# Why can a coating cool a wire, and which thickness cools it best?

## Question

I want to estimate the temperature of an aluminium power bond wire that carries a steady current and is coated with silicone gel. Suppose the gel conducts heat much less well than the metal. I would then expect it to act as a blanket, so that each added layer makes the wire hotter. Yet there is supposed to be a "critical radius" $k/h$ below which more coating makes the wire *cooler*.

How does that follow from heat conduction, and how much can be gained? Does the result survive when the electrical resistance rises with temperature, or when the wire has a finite length and also loses heat to its bond pads?

## Answer

A coating does two things. It puts a conduction resistance in the path of the heat, and it enlarges the surface from which the heat passes to the surroundings. The critical radius is the outer radius at which the two effects of a further thin layer cancel. The eight problems below derive it, find what it is worth, and apply it to a model of your wire.

**Premises.** These hold throughout, unless a problem replaces one of them explicitly.

1. The wire is a straight, infinitely long circular cylinder of radius $a$. The coating is a concentric shell of outer radius $r\ge a$, so its thickness is $r-a$. The dimensions do not change with temperature.
2. The state is steady, and the temperature depends on the distance $s$ from the axis alone.
3. The coating is at rest, contains no heat source, and carries heat by Fourier's law with a constant, isotropic conductivity $k$.
4. The outer surface, at temperature $T$, loses the heat flux $h\,(T-T_\infty)$ to surroundings at $T_\infty$. The coefficient $h$ covers all heat loss from that surface. It is a constant, the same for the bare wire and for every coating radius.
5. Wire and coating are in perfect thermal contact.

**Conventions.** I write $\theta=T-T_\infty$ for the temperature rise and $q$ for the heat that flows outward per unit length of wire, in W/m. A thermal resistance $R$ is a temperature difference divided by $q$, so its unit is K m/W. Logarithms are natural.

### Problem 1. The resistance of the coating

*The wire delivers the heat $q$ per unit length to the coating. Find the temperature drop across the coating.*

**Solution.** In the steady state the coating neither stores nor produces heat, so the same $q$ crosses every cylinder of radius $s$ between $a$ and $r$. Such a cylinder has the area $2\pi s$ per unit length, and Fourier's law gives

$$q=-2\pi s\,k\,\frac{d\theta}{ds}.$$

Divide by $2\pi ks$ and integrate from $a$ to $r$:

$$\theta(a)-\theta(r)=\int_a^r\frac{q\,ds}{2\pi ks}=\frac{q}{2\pi k}\ln\frac ra .$$

The resistance of the coating is therefore

$$R_k=\frac{1}{2\pi k}\ln\frac ra .\tag{1}$$

This is the blanket effect you expected: $R_k$ increases with $r$. The increase is logarithmic because each new layer has a larger area than the one beneath it. Each doubling of the outer radius adds the same amount, $\ln 2/(2\pi k)$.

### Problem 2. The surface and the total resistance

*Add the loss at the outer surface. Find the temperature throughout the coating and the total resistance between the wire surface and the surroundings.*

**Solution.** The heat that arrives at $s=r$ must leave through the surface, whose area per unit length is $2\pi r$. Premise 4 gives $q=2\pi r h\,\theta(r)$, so the surface has the resistance

$$R_h=\frac{\theta(r)}{q}=\frac{1}{2\pi hr}.$$

This resistance falls as the coating grows. Integrating Fourier's law inward from the surface gives the profile

$$\theta(s)=\frac{q}{2\pi}\left(\frac1k\ln\frac rs+\frac{1}{hr}\right),\qquad a\le s\le r.$$

At $s=a$ this reads $\theta(a)=qR(r)$, with

$$R(r)=R_k+R_h=\frac{1}{2\pi k}\ln\frac ra+\frac{1}{2\pi hr}.\tag{2}$$

The two resistances add because the same heat passes through both in turn. For $r=a$ the logarithm vanishes and (2) gives the resistance of the bare wire, $R(a)=1/(2\pi ha)$.

### Problem 3. The critical radius

*At fixed $a$, $k$ and $h$, find the outer radius $r\ge a$ that minimises $R$.*

**Solution.** Differentiate (2):

$$\frac{dR}{dr}=\frac{1}{2\pi kr}-\frac{1}{2\pi hr^2}=\frac{r-k/h}{2\pi kr^2}.\tag{3}$$

The denominator is positive, so the slope has the sign of $r-k/h$. It vanishes at the **critical radius**

$$\boxed{\,r_c=\frac kh\,}\tag{4}$$

and is negative below $r_c$ and positive above it. The function (2) thus has its global minimum at $r_c$, where its second derivative is $h^2/(2\pi k^3)>0$. Note that $r_c$ is an outer radius, not a thickness, and that it does not depend on $a$.

The two terms in (3) show the mechanism. A further layer of thickness $dr$ adds the conduction resistance $dr/(2\pi kr)$ and removes the surface resistance $dr/(2\pi hr^2)$. The ratio of the addition to the removal is $hr/k$, so the layer helps as long as $hr/k<1$.

The radius $r_c$ can be reached by coating if it lies outside the wire. Define the Biot number formed with the wire radius and the conductivity of the coating,

$$\beta=\frac{ha}{k}=\frac{a}{r_c}.$$

There are two cases.

- **Thin wire, $\beta<1$.** The resistance first falls as coating is added, reaches its minimum at the thickness $r_c-a$, and then rises.
- **Thick wire, $\beta\ge1$.** The slope (3) is positive for all $r>a$. Every coating raises the resistance, and the bare wire is cooled best.

Since $\theta(a)=qR$, the smallest $R$ gives the lowest wire temperature at fixed $q$, and the largest heat removal at fixed wire temperature.

### Problem 4. What the optimum is worth

*For $\beta<1$, find (a) the factor by which the best coating lowers the resistance, (b) the cost of missing the optimum, and (c) the radius at which the coated wire becomes as hot as the bare one.*

**Solution.** (a) Put $r=k/h$ into (2). The surface term becomes $1/(2\pi k)$ and the coating term becomes $-\ln\beta/(2\pi k)$, so

$$R_{\min}=\frac{1-\ln\beta}{2\pi k}.\tag{5}$$

The bare wire has $R(a)=1/(2\pi k\beta)$. The gain is the ratio

$$g=\frac{R(a)}{R_{\min}}=\frac{1}{\beta\,(1-\ln\beta)}.\tag{6}$$

The denominator has the derivative $-\ln\beta$, which is positive for $0<\beta<1$, and it runs from 0 to 1 over that interval. Hence $g>1$, and the gain increases without bound as the wire is made thinner at fixed $k$ and $h$.

(b) Write $x=r/r_c$ and subtract (5) from (2):

$$R-R_{\min}=\frac{1}{2\pi k}\left(\ln x+\frac1x-1\right).\tag{7}$$

Compare a radius that is too small by a factor $e^t$ with one that is too large by the same factor, where $t>0$ and both radii are at least $a$. The bracket in (7) equals $e^t-t-1$ in the first case and $e^{-t}+t-1$ in the second. The first exceeds the second by $2(\sinh t-t)$, which is positive. Missing the optimum on the thick side therefore costs less than missing it by the same factor on the thin side.

(c) Beyond $r_c$ the resistance rises monotonically and without bound, so it passes the bare value at a single radius $r_b>r_c$. Multiplying $R(r_b)=R(a)$ by $2\pi k$ gives

$$\ln\frac{r_b}{a}+\frac{r_c}{r_b}=\frac1\beta .\tag{8}$$

Put $v=r_c/r_b$, which lies between 0 and 1. Then $r_b/a=1/(\beta v)$, and exponentiating (8) gives

$$v\,e^{-v}=\frac1\beta\,e^{-1/\beta}.$$

The Lambert function $W(y)$ is defined by $We^W=y$, and its principal branch $W_0$ is the real solution with $W\ge-1$. Because $-v>-1$, this is the branch needed, and

$$r_b=-\frac{r_c}{W_0\!\left(-e^{-1/\beta}/\beta\right)}.\tag{9}$$

The other real branch gives $v=1/\beta$, which is the bare wire itself. From (8) we also have $r_b=a\,e^{1/\beta-v}$, and so

$$a\,e^{1/\beta-1}<r_b<a\,e^{1/\beta}.$$

Every coating with $a<r<r_b$ cools better than no coating. The critical radius marks where *further* coating starts to heat the wire, while $r_b$ marks where the coating *as a whole* starts to do so.

### Problem 5. The role of a constant $h$

*Replace the constant of premise 4 by the model law $h(r)=h_a\,(r/a)^{-n}$, with $0\le n<1$. Where is the minimum now?*

**Solution.** In this problem let $\beta=h_aa/k$, the Biot number of the bare wire. The coating term (1) is unchanged, and the surface term is $1/[2\pi r\,h(r)]$. Their sum and its slope are

$$R=\frac{1}{2\pi k}\left[\ln\frac ra+\frac1\beta\left(\frac ar\right)^{1-n}\right],$$

$$\frac{dR}{dr}=\frac{1}{2\pi kr}\left[1-\frac{1-n}{\beta}\left(\frac ar\right)^{1-n}\right].$$

The last bracket increases with $r$. It is negative at $r=a$ if $\beta<1-n$, and in that case the minimum lies at

$$r_n=a\left(\frac{1-n}{\beta}\right)^{1/(1-n)},\qquad R(r_n)=\frac{1+\ln[(1-n)/\beta]}{2\pi k\,(1-n)}.\tag{10}$$

In terms of the local coefficient, this radius satisfies $r_n=(1-n)\,k/h(r_n)$. For $n=0$ we recover (4) and (5). For $n>0$ part of the benefit of a larger surface is lost to a smaller coefficient, and the condition for a thin coating to help tightens from $\beta<1$ to $\beta<1-n$. The next two problems return to constant $h$.

### Problem 6. The wire as a heat source

*(a) Include the temperature drop inside a uniformly heated wire of conductivity $k_w$, and an imperfect contact with conductance $h_i$ per unit area. (b) Let the heat come from a current $I$ in a wire whose resistivity rises with temperature. Does either change move the optimum?*

**Solution.** (a) With uniform heating, the heat produced per unit length inside the radius $s\le a$ is $qs^2/a^2$. Fourier's law becomes

$$-2\pi s\,k_w\frac{d\theta}{ds}=q\,\frac{s^2}{a^2},$$

and integration from 0 to $a$ shows that the axis is hotter than the wire surface by $q/(4\pi k_w)$. The contact adds a temperature jump $q/(2\pi ah_i)$. The rise on the axis is then

$$\theta(0)=q\left[\frac{1}{4\pi k_w}+\frac{1}{2\pi ah_i}+R(r)\right].\tag{11}$$

Neither new term contains $r$, so for $\beta<1$ the best coating radius is still $k/h$. The contact term is absent for a bare wire, however. The best coating beats the bare wire provided that $1/(2\pi ah_i)<R(a)-R_{\min}$.

(b) From here on, take the contact as perfect and give the wire a single temperature over its cross-section $A=\pi a^2$. This drops the first two terms of (11). Let the resistivity follow the linear law $\rho=\rho_0(1+\gamma\theta)$, with $\gamma>0$ and $\rho_0$ the value at $T_\infty$. The Joule heat per unit length is

$$q=q_0(1+\gamma\theta),\qquad q_0=\frac{\rho_0I^2}{A}.$$

Setting this equal to the loss $\theta/R$ and solving for $\theta$ gives the rise of the infinitely long wire,

$$\theta_\ell=\frac{q_0R}{1-\gamma q_0R},\qquad \gamma q_0R<1.\tag{12}$$

Its derivative with respect to $R$ is $q_0/(1-\gamma q_0R)^2>0$. The temperature is therefore lowest where $R$ is lowest, again at $r_c$.

If $\gamma q_0R\ge1$, the heat produced exceeds the heat lost for every $\theta\ge0$, and there is no steady state with a positive rise. This thermal runaway sets in at the current $I_*$ for which $\gamma q_0R=1$. Solving (12) for the current also gives the value $I_p$ that produces a permitted rise $\theta_p$:

$$I_*=\sqrt{\frac{A}{\gamma\rho_0R}},\qquad I_p=\sqrt{\frac{A\,\theta_p}{\rho_0(1+\gamma\theta_p)\,R}}.\tag{13}$$

Both currents are proportional to $R^{-1/2}$, so the best coating raises both by the factor $\sqrt g$.

### Problem 7. A wire of finite length

*The wire now has the length $L$, and its ends at $z=\pm L/2$ are held at $T_\infty$ by the bond pads. The metal conducts along the axis with constant $k_w$. As a further premise, the coating conducts radially but not axially, so that each slice loses $\theta(z)/R$ per unit length. For $\gamma q_0R<1$, find the peak temperature and the radius that minimises it.*

**Solution.** A slice of length $dz$ gains $k_wA\,\theta''\,dz$ by axial conduction and $q_0(1+\gamma\theta)\,dz$ from the current. It loses $(\theta/R)\,dz$ through the coating. The balance is

$$k_wA\,\theta''+q_0(1+\gamma\theta)-\frac{\theta}{R}=0.$$

Collect the terms proportional to $\theta$ by defining

$$m^2=\frac{1/R-\gamma q_0}{k_wA},\tag{14}$$

which is positive under the stated condition. Equation (12) can be written $\theta_\ell=q_0/(k_wAm^2)$, so the balance becomes $\theta''=m^2(\theta-\theta_\ell)$. The solution that vanishes at both ends is

$$\theta(z)=\theta_\ell\left[1-\frac{\cosh mz}{\cosh(mL/2)}\right].$$

The influence of each pad decays into the wire over the length $1/m$, and the peak lies at the midpoint $z=0$.

Lowering $R$ lowers $\theta_\ell$, but it also increases $m$ and with it the bracket at $z=0$. To see which effect wins, put $w=mL/4$ and use

$$1-\frac{1}{\cosh 2w}=\frac{2\sinh^2w}{\cosh^2w+\sinh^2w}=\frac{2}{1+\coth^2w}.$$

With $\theta_\ell=q_0L^2/(16k_wAw^2)$, the peak rise becomes

$$\theta_{\rm mid}=\frac{q_0L^2}{8k_wA}\;\frac{1}{w^2+(w\coth w)^2}.\tag{15}$$

The coating enters through $w$ alone. The denominator increases with $w$, because

$$\frac{d}{dw}\,(w\coth w)=\frac{\sinh 2w-2w}{2\sinh^2w}>0.$$

A smaller $R$ gives a larger $m$, hence a larger $w$ and a lower peak. For $\beta<1$ the peak temperature is thus lowest at $r=k/h$, whatever the length.

The size of the benefit does depend on the length. At fixed current and coating, $m$ is fixed and $w$ is proportional to $L$. For $L\to\infty$, (15) tends to the long-wire value $\theta_\ell$. For $L\to0$ its second factor tends to 1, leaving $q_0L^2/(8k_wA)$, which contains neither $k$ nor $h$. To leading order in $L$, the peak rise of a short wire is thus independent of the coating.

### Problem 8. The aluminium bond wire in silicone gel

*A wire of radius $a$ = 0.15 mm carries $I$ = 6 A in surroundings at 293 K. Model the gel as a concentric sleeve and use the assumed parameters below. Find (a) the best sleeve, (b) the temperature of a long wire for several sleeves, (c) the permitted current and the thermal strain, (d) the effect of the pads, and (e) the effect of other cooling conditions.*

| Parameter of the model | Assumed value |
|---|---|
| Conductivity of the gel, $k$ | 0.2 W/(m K) |
| Outer heat transfer coefficient, $h$ | 200 W/(m² K) |
| Conductivity of the wire, $k_w$ | 200 W/(m K) |
| Resistivity at $T_\infty$, $\rho_0$ | 3.0 × 10⁻⁸ Ω m |
| Temperature coefficient, $\gamma$ | 0.004 K⁻¹ |

Since these values are assumed, the results belong to this model wire and are not data on aluminium or on a particular gel.

**Solution.** (a) Equation (4) gives $r_c$ = 1 mm. The Biot number is $\beta$ = 0.150, which is below 1, so this is a thin wire and the gel helps. The best gel thickness is $r_c-a$ = 0.850 mm.

The resistance falls from 5.31 K m/W for the bare wire to $R_{\min}$ = 2.31 K m/W, a gain of $g$ = 2.30. By (9), the sleeve would have to reach an outer radius of $r_b$ = 117 mm before the wire became as hot as it is without gel.

The internal resistance $1/(4\pi k_w)$ dropped in Problem 6(b) is 3.98 × 10⁻⁴ K m/W. That is less than a thousandth of $R_{\min}$, which supports giving the cross-section a single temperature.

(b) The cross-section is $A$ = 0.0707 mm², and the Joule heat at ambient temperature is $q_0$ = 15.3 W/m. For the bare wire $\gamma q_0R$ = 0.324, and it is smaller for each sleeve below, so all these states satisfy the condition in (12). Equations (1), (2) and (12) give the following values, with resistances in K m/W.

| $r$ (mm) | $R_k$ | $R_h$ | $R$ | $\theta_\ell$ (K) |
|---|---|---|---|---|
| 0.15 (bare) | 0 | 5.31 | 5.31 | 120 |
| 0.25 | 0.407 | 3.18 | 3.59 | 70.3 |
| 0.5 | 0.958 | 1.59 | 2.55 | 46.1 |
| 1 (critical) | 1.51 | 0.796 | 2.31 | 41.0 |
| 2 | 2.06 | 0.398 | 2.46 | 44.2 |
| 5 | 2.79 | 0.159 | 2.95 | 55.0 |

Down the table $R_k$ rises and $R_h$ falls, and their sum is smallest at the critical radius. The sleeve with $r$ = 0.5 mm, half the critical radius, already achieves 91.9 % of the largest possible reduction of $R$. The sleeve with twice the critical radius does better still, as Problem 4(b) requires.

The outer radius $r$ runs along a logarithmic axis in the figure, which shows $R_k$, $R_h$ and their sum $R$ for $a$ = 0.15 mm, $k$ = 0.2 W/(m K) and $h$ = 200 W/(m² K). The sum first drops steeply with the surface resistance, passes through its minimum at $r_c$ = 1 mm, and then climbs more slowly as the coating resistance takes over. It regains the bare value of 5.31 K m/W only at $r_b$ = 117 mm, so every thinner sleeve cools the wire.

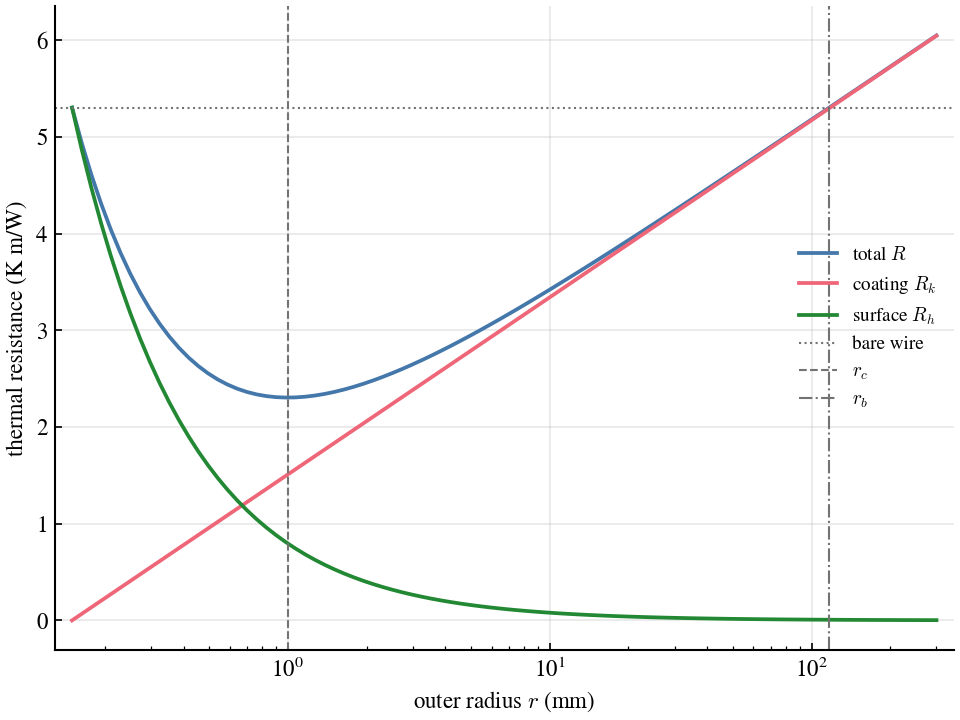

The best sleeve divides the temperature rise by 2.93. This exceeds $g$ because the cooler wire also has a lower electrical resistance and produces less heat.

(c) Take a permitted rise of $\theta_p$ = 100 K. By (13), the long bare wire may carry 5.63 A and the best-coated one 8.54 A, a factor $\sqrt g$ = 1.52 more. The given current of 6 A thus violates the limit without gel and respects it with gel. The runaway current of the model rises by the same factor, from 10.5 A to 16.0 A.

The compiled linear expansion coefficient of aluminium at 293 K is $\alpha$ = 23.1 ppm/K (Kaye and Laby Online, NPL). Taking it as constant over the temperature rise, a wire free to expand has the thermal strain $\alpha\theta_\ell$. For the model temperatures this is 0.277 % without gel and 0.0947 % with the best sleeve.

(d) By (14), the decay length $1/m$ is 10.5 mm for the bare wire and 6.16 mm with the best sleeve. Equation (15) gives the peak rises for three lengths.

| $L$ (mm) | Bare (K) | With $r=r_c$ (K) | Ratio |
|---|---|---|---|
| 10 | 12.3 | 10.6 | 1.17 |
| 20 | 39.2 | 25.4 | 1.54 |
| 40 | 84.8 | 37.8 | 2.24 |
| infinite | 120 | 41.0 | 2.93 |

The gel lowers the peak at each length, and the ratio grows from row to row. For the shortest wire the pads alone hold the peak below the rise of the best-coated infinite wire, so the long-wire formula (12) would overestimate both its temperature and the benefit of the gel.

(e) The condition $\beta<1$ means $h<k/a$, which here is 1330 W/(m² K). For a stronger assumed cooling of $h$ = 2000 W/(m² K), the critical radius shrinks to 0.100 mm and lies inside the wire. The sleeve found in (a) then *raises* the resistance, from 0.531 to 1.59 K m/W, and acts as the blanket you expected.

If instead the coefficient starts from $h_a$ = 200 W/(m² K) and falls with radius with an assumed exponent $n$ = 0.5, equation (10) puts the optimum at 1.67 mm. The gain is then 1.51, smaller than with constant $h$ but still above 1.

With the constant coefficient $h$ = 200 W/(m² K), the model bond wire is coolest when the gel extends to $r_c=k/h$ = **1 mm**. That sleeve lowers the temperature rise from 120 K to 41.0 K for an infinitely long wire, and from 39.2 K to 25.4 K at the middle of a wire 20 mm long.